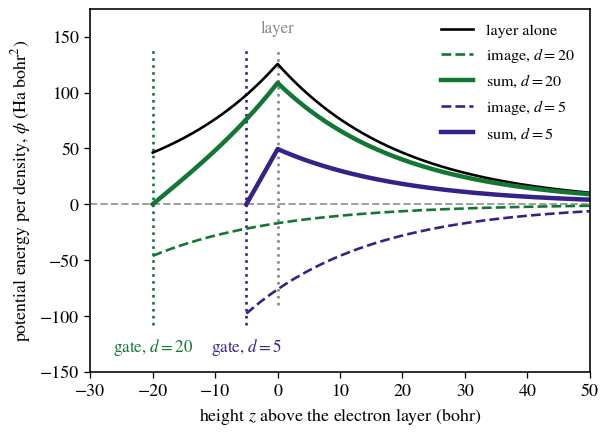

A parallel-plate capacitor with fixed charge has a simple rule: four times the gap, four times the voltage. Here one plate is an ideal metal gate, held at zero potential. The other is an electron layer whose charge varies as a wave along the layer, with crests 126 bohr apart. The curves show an electron's calculated electrostatic energy above a crest.

The method of images replaces the gate by an oppositely charged copy of the layer, a distance $d$ behind the gate's surface. At each dotted gate line, the dashed curve lies as far below zero as the black one lies above it, so their sum vanishes, as the metal demands.

The capacitor's ramp carries over: the blue solid line climbs almost straight from gate to layer. Beyond the layer, a capacitor's potential would stay level; here it decays, because crests and troughs cancel at a distance.

The setting $d$ decides how good the comparison is. The capacitor rule, $4\pi d$, predicts peaks of 63 and 251 on this scale. Check them against the solid peaks: blue comes fairly close, green reaches less than half. Moving the gate away weakens the image at the layer, so the peak can rise only towards the black one, however wide the gap.